\section*{Critical thickness on a thin compliant substrate}

\subsection*{1. Premises and conventions}

A coherent film of thickness $h$ lies on a substrate of thickness $h_s$. The axes $x,y$ lie in the interface and $z$ is its normal. The derivation uses these premises.

\begin{enumerate}
\item Both layers are linear elastic and isotropic, with the same shear modulus $\mu>0$ and Poisson ratio $\nu$, where $-1<\nu<1/2$. Strains are small, and the misfit is kept to first order.
\item The lower face of the substrate slides freely on its support, so no shear traction acts there. The upper face of the film is free. The stack is held flat, and no lateral force acts on its edges.
\item The lateral size is much larger than $h+h_s$. Energies are counted per unit interface area, without edge terms.
\item Misfit dislocations lie in the interface in two orthogonal periodic arrays. Each line has an in-plane Burgers component $b_e>0$ perpendicular to itself. The other Burgers components alternate in sign and average to zero over an array.
\item A dislocation costs an energy $W>0$ per unit length. $W$ is independent of $h$, $h_s$ and the line density: the logarithm in the dislocation energy is held fixed.
\item The critical thickness $h_c$ is the film thickness above which some dislocated state has a lower energy than the coherent state.
\end{enumerate}

Let $a_f$ and $a_s$ be the unstrained in-plane lattice parameters of film and substrate. The misfit is
\begin{equation}
f=\frac{a_f-a_s}{a_s},\qquad f>0 .
\end{equation}
For the opposite sign of misfit, all strains and Burgers vectors change sign and $f$ is replaced by $|f|$.

\subsection*{2. Misfit condition}

In the coherent state both layers share one in-plane lattice parameter $a$. Their strains are $\varepsilon_f=a/a_f-1$ and $\varepsilon_s=a/a_s-1$. Hence
\begin{equation}
\varepsilon_s-\varepsilon_f=\frac{a}{a_s}-\frac{a}{a_f}=\frac{a}{a_f}\,f=f+O(f^2).
\end{equation}

Now let lines parallel to $y$ have density $\rho_x$ (lines per unit length along $x$), and lines parallel to $x$ have density $\rho_y$. With the Burgers sign that relieves the misfit, each line takes up a length $b_e$ of the mismatch. The arrays take up
\begin{equation}
\delta_x=\rho_x b_e,\qquad \delta_y=\rho_y b_e ,
\end{equation}
and the elastic strains have to supply the remainder:
\begin{equation}
\varepsilon_{s,i}-\varepsilon_{f,i}=m_i,\qquad m_i=f-\delta_i,\qquad i=x,y .
\label{eq:m}
\end{equation}

Here $\varepsilon_{f,i}$ and $\varepsilon_{s,i}$ are in-plane averages. In a flat stack they do not depend on height within a layer, because no dislocation lies between two heights of the same layer. The remaining strain is a fluctuation whose in-plane components average to zero.

The uniform part of the stress has in-plane normal components alone. Its product with the fluctuation therefore integrates to zero, and the energy is the sum of a uniform part and a fluctuation part. The latter is the line energy $W$ per unit length of dislocation.

\subsection*{3. Energy density of a uniformly strained layer}

For normal strains, isotropic elasticity gives the energy density
\begin{equation}
w=\mu(\varepsilon_x^2+\varepsilon_y^2+\varepsilon_z^2)
+\frac{\mu\nu}{1-2\nu}(\varepsilon_x+\varepsilon_y+\varepsilon_z)^2 .
\end{equation}
The uniform normal stress $\sigma_{zz}=\partial w/\partial\varepsilon_z$ vanishes, so
\begin{equation}
\varepsilon_z=-\frac{\nu}{1-\nu}(\varepsilon_x+\varepsilon_y).
\end{equation}
Insertion into $w$ gives the plane-stress energy density
\begin{equation}
q(\varepsilon_x,\varepsilon_y)=\frac{\mu}{1-\nu}
\left(\varepsilon_x^2+\varepsilon_y^2+2\nu\,\varepsilon_x\varepsilon_y\right).
\label{eq:q}
\end{equation}
Its quadratic form has eigenvalues proportional to $1+\nu$ and $1-\nu$, both positive. Hence $q>0$ for any nonzero in-plane strain. For equal strains $\varepsilon_x=\varepsilon_y=\varepsilon$,
\begin{equation}
q=M\varepsilon^2,\qquad M=\frac{2\mu(1+\nu)}{1-\nu},
\end{equation}
where $M$ is the biaxial modulus. The corresponding stress is $M\varepsilon$ in each in-plane direction.

\subsection*{4. Sharing of the misfit}

Write $e=(\varepsilon_{f,x},\varepsilon_{f,y})$ for the film strain. By \eqref{eq:m} the substrate strain is $e+m$. The uniform elastic energy per area is
\begin{equation}
U_{\rm el}=h\,q(e)+h_s\,q(e+m).
\end{equation}
The free lower face and the free edges let the stack choose $e$, so $U_{\rm el}$ is minimised over $e$. Since $q$ is the same quadratic form in both layers, its gradient is linear and the condition reads
\begin{equation}
h\,\nabla q(e)+h_s\,\nabla q(e+m)=\nabla q\big(he+h_s(e+m)\big)=0 .
\end{equation}
This is the balance of in-plane forces. The form is positive definite, so its gradient vanishes at zero argument alone, and
\begin{equation}
e=-\frac{h_s}{h+h_s}\,m,\qquad e+m=\frac{h}{h+h_s}\,m .
\label{eq:share}
\end{equation}
For $f>0$ the coherent film is compressed and the substrate is stretched. Because $q$ is quadratic,
\begin{equation}
U_{\rm el}=\frac{h h_s^2+h_s h^2}{(h+h_s)^2}\,q(m)=H\,q(m),
\qquad H=\frac{h h_s}{h+h_s}.
\label{eq:H}
\end{equation}
The two thicknesses thus enter the elastic energy through the single length $H$, with
\begin{equation}
\frac1H=\frac1h+\frac1{h_s}.
\end{equation}

\subsection*{5. Coherent state against dislocated states}

The line length per area is $\rho_x+\rho_y=(\delta_x+\delta_y)/b_e$. The total energy per area is
\begin{equation}
U(\delta_x,\delta_y)=H\,q(f-\delta_x,f-\delta_y)+\frac{W}{b_e}(\delta_x+\delta_y),
\qquad \delta_x,\delta_y\ge0 .
\label{eq:U}
\end{equation}
Expanding $q$ with \eqref{eq:q}, the terms linear in $\delta$ are $-Mf(\delta_x+\delta_y)$. Therefore
\begin{equation}
U(\delta_x,\delta_y)-U(0,0)=
\left(\frac{W}{b_e}-MfH\right)(\delta_x+\delta_y)+H\,q(\delta_x,\delta_y).
\label{eq:diff}
\end{equation}
There are two cases.

\begin{itemize}
\item If $MfH\le W/b_e$, the first term is non-negative and the second is positive for any nonzero $\delta$. The coherent state has the lowest energy.
\item If $MfH>W/b_e$, the linear term is negative. It outweighs the quadratic term at sufficiently small $\delta$, so a dislocated state has a lower energy.
\end{itemize}

Lines of the opposite Burgers sign do not alter the first case. Their line energy is still positive, so $\delta_i$ in the $W$ term becomes $|\delta_i|\ge\delta_i$, and the difference remains positive.

The threshold is
\begin{equation}
MfH=\frac{W}{b_e}.
\label{eq:threshold}
\end{equation}
The same threshold holds for one array, since setting $\delta_y=0$ in \eqref{eq:diff} leaves the linear coefficient unchanged.

\subsection*{6. The critical thickness}

For a thick substrate, $h_s\to\infty$ at fixed $h$ gives $H\to h$. Equation \eqref{eq:threshold} then defines
\begin{equation}
h_0=\frac{W}{Mf b_e}.
\label{eq:h0}
\end{equation}
With the same $W$ on the thin substrate, the threshold becomes $H=h_0$:
\begin{equation}
\frac{h_c h_s}{h_c+h_s}=h_0 .
\end{equation}
Taking reciprocals,
\begin{equation}
\boxed{\;\frac1{h_c}=\frac1{h_0}-\frac1{h_s},\qquad
h_c=\frac{h_0h_s}{h_s-h_0}\qquad(h_s>h_0)\;}
\label{eq:result}
\end{equation}

Existence follows from the behaviour of $H$ as the film grows:
\begin{equation}
\frac{\partial H}{\partial h}=\frac{h_s^2}{(h+h_s)^2}>0,\qquad
\lim_{h\to\infty}H=h_s .
\end{equation}
$H$ rises steadily from zero towards $h_s$ without reaching it. If $h_s>h_0$, it crosses $h_0$ once, at \eqref{eq:result}. If $h_s\le h_0$, then $H<h_s\le h_0$ for every finite $h$. The coherent state then has the lowest energy at every film thickness, and there is no finite critical thickness.

\subsection*{7. Check by the force on a threading segment}

Consider a dislocation that threads the film and trails a misfit line parallel to $y$. By \eqref{eq:share} with $m=(f,f)$, the coherent film stress has magnitude
\begin{equation}
\sigma=Mf\,\frac{h_s}{h+h_s}
\end{equation}
in both in-plane directions. When the segment advances by $dy$, the area it sweeps on its glide plane has projection $h\,dy$ on the plane normal to $x$.

The components $\sigma_{zz}$, $\sigma_{xy}$, $\sigma_{xz}$ and $\sigma_{yz}$ vanish. The Peach--Koehler work therefore contains $\sigma_{xx}$ and the component $b_e$ alone, and for the relieving sign it is
\begin{equation}
\sigma b_e h\,dy=Mf b_e H\,dy .
\end{equation}
The new misfit line costs $W\,dy$. Equating the two reproduces \eqref{eq:threshold}.

\subsection*{8. Consequences}

\paragraph{Strains at threshold.} Setting $H=h_0$ in \eqref{eq:share} gives
\begin{equation}
\varepsilon_f=-f\,\frac{h_0}{h_c},\qquad \varepsilon_s=f\,\frac{h_0}{h_s}.
\label{eq:strains}
\end{equation}
The film force per unit width, $M|\varepsilon_f|h_c=Mfh_0$, is the same for every $h_s>h_0$. A thinner substrate lowers the film stress, and a thicker film is needed to restore that force.

\paragraph{Substrate for a chosen film.} A film with $h\le h_0$ is coherent on any substrate, because $H<h$. For $h>h_0$, the condition $H\le h_0$ becomes
\begin{equation}
h_s\le\frac{h_0h}{h-h_0}.
\end{equation}

\paragraph{Relaxation beyond threshold.} For $H>h_0$, setting both derivatives of \eqref{eq:diff} to zero gives $\delta_x=\delta_y=\delta$ with $HM\delta=MfH-W/b_e$. Hence
\begin{equation}
\delta=f\left(1-\frac{h_0}{H}\right).
\label{eq:relax}
\end{equation}
As $h\to\infty$ on a substrate with $h_s>h_0$, this tends to $f(1-h_0/h_s)$. The dislocations then leave a part $fh_0/h_s$ of the misfit, which the substrate carries as elastic strain.

\subsection*{9. Line energy for a zinc-blende (001) interface}

Let $\beta$ be the angle between the line and its Burgers vector of length $b$. In isotropic elasticity, the screw part $b\cos\beta$ and the edge part $b\sin\beta$ of a straight dislocation contribute separately:
\begin{equation}
W=\frac{\mu\Lambda}{4\pi}\left[b^2\cos^2\beta+\frac{b^2\sin^2\beta}{1-\nu}\right]
=\frac{\mu b^2(1-\nu\cos^2\beta)}{4\pi(1-\nu)}\,\Lambda .
\end{equation}
Here $\Lambda=\ln(R/r_0)$, with outer radius $R$ and effective core radius $r_0$. It is the logarithm held fixed.

Take a line along $[1\bar10]$ with Burgers vector along $[10\bar1]$, both in the glide plane $(111)$. The projection of the Burgers vector on the line is $b/2$, so $\cos\beta=1/2$. Its projection on the in-plane normal $[110]$ is also $b/2$, so $b_e=b/2$. Inserting $W$, $M$ and $b_e$ in \eqref{eq:h0}, the shear modulus cancels:
\begin{equation}
h_0=\frac{b\,(1-\nu/4)}{4\pi(1+\nu)f}\,\Lambda .
\label{eq:h0zb}
\end{equation}

\subsection*{10. Numerical illustration: a model of InGaAs on a thin InP template}

The model pair has a compressed zinc-blende film on a freely sliding, flat template, with equal moduli. Its parameters are assumed: $b=$ 0.4~nm, $\nu=$ 0.35, $f=$ 0.01 and $\Lambda=$ 4. The results belong to this model. The template thickness is given as $h_s=$ 20~nm.

Equation \eqref{eq:h0zb} gives the thick-substrate value $h_0=$ 8.61~nm. This is smaller than $h_s$, so a finite critical thickness exists. Equation \eqref{eq:result} gives
\begin{equation}
h_c=\text{15.1~nm}.
\end{equation}
At this thickness, \eqref{eq:strains} gives a film strain of −0.570\% and a template strain of 0.430\%.

A film of 12~nm lies between $h_0$ and $h_c$. On the thin template its lowest-energy state is coherent. On a thick substrate, \eqref{eq:relax} with $H=h$ gives a dislocated state in which the arrays take up 0.283\% of lattice mismatch, out of a total of 1\%.

If the template is thinned to 6~nm, then $h_s<h_0$, and the coherent film has no finite critical thickness in this model.

The curve for the 6 nm template stays below the threshold $h_0$, while the one for the 20 nm template crosses it at $h_c$, well beyond the crossing for a thick substrate. Plotted is the length $H=hh_s/(h+h_s)$ against the film thickness $h$, with $h_0$ computed for the fixed values $b=$ 0.4 nm, $\nu=$ 0.35, $f=$ 0.01 and $\Lambda=$ 4. Where a curve lies above $h_0$, a dislocated state has a lower energy than the coherent one.

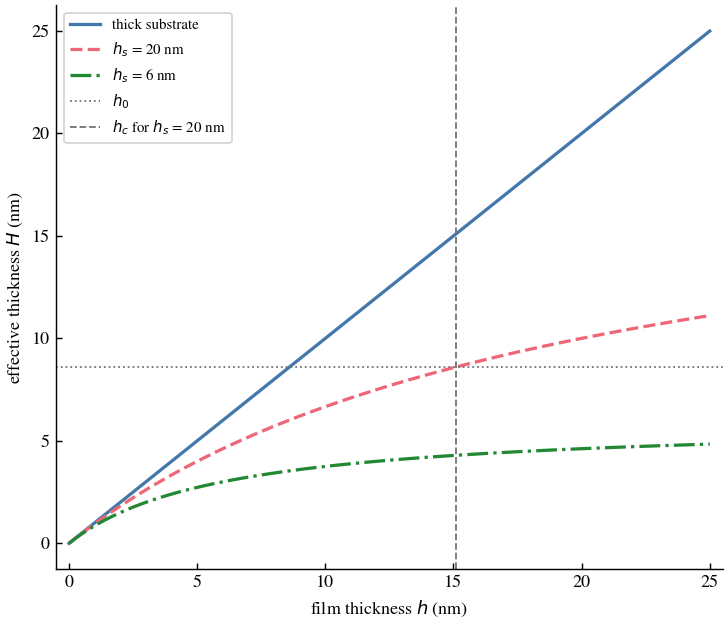

